# A response function with no value at the origin

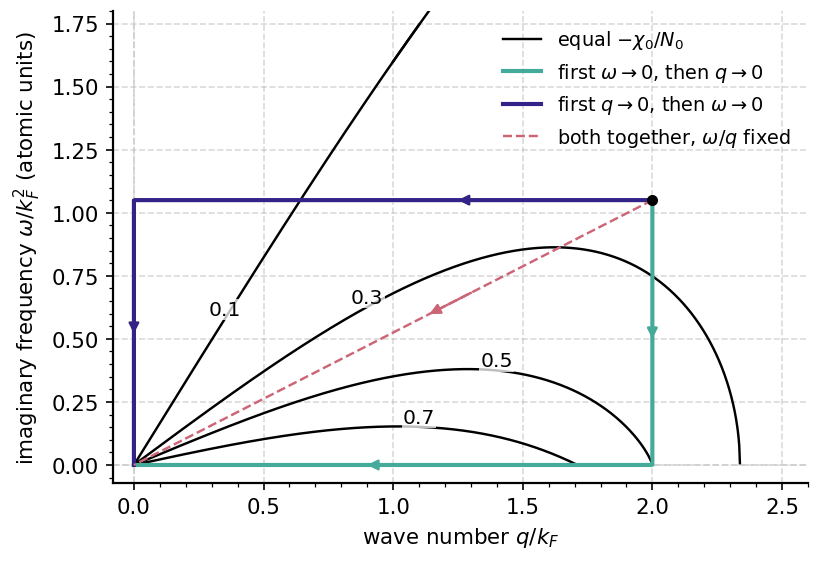

The contours show the density response $\chi_0(q,i\omega)$ of free, unpolarized electrons in three dimensions at zero temperature, divided by $-N_0$, where $N_0=k_F/\pi^2$ is the density of states at the Fermi level (atomic units). What does it tend to as $q$ and $\omega$ vanish?

## Only the slope survives

Particle–hole pairs with energy $\Delta$ give

$$-\chi_0=2\int\!\frac{d^3k}{(2\pi)^3}\,(n_{\mathbf k}-n_{\mathbf k+\mathbf q})\,\frac{\Delta}{\Delta^2+\omega^2}.$$

For $q\ll k_F$, only the Fermi surface contributes. With $x=\hat{\mathbf k}\cdot\hat{\mathbf q}$, the occupation difference becomes $qx\,\delta(k-k_F)$, and $\Delta\to qk_Fx$. Hence

$$-\frac{\chi_0}{N_0}\to\int_0^1\!\frac{x^2\,dx}{x^2+u^2}=1-u\arctan\frac1u,\qquad u=\frac{\omega}{qk_F}.$$

In the figure's axes, $u$ is the slope of a ray from the origin. The limit falls steadily from 1 at $u=0$ to 0 as $u\to\infty$, so every contour level between 0 and 1 must run into the origin, each along its own ray.

## Test on the figure

**A contour.** At $q/k_F=0.5$, the steepest black line stands at about 0.82, so $u\approx1.64$. The formula returns $1-1.64\arctan(1/1.64)\approx0.10$, which is its label.

**The dashed path.** It descends from $(2,\,1.05)$, so $u=0.525$ throughout and the predicted limit is 0.43. Follow its last stretch into the origin and read the labels of the two contours that enclose it: they must bracket this number.

**The solid paths.** The teal path finishes along $u=0$, climbing through the contour levels towards 1. This is static equilibrium, where the response counts the states at the Fermi level. The dark blue path reaches $q=0$ at finite $\omega$, where $u\to\infty$ and the response is already zero: a uniform potential cannot redistribute a conserved number of electrons. Its final descent therefore crosses no contour at all.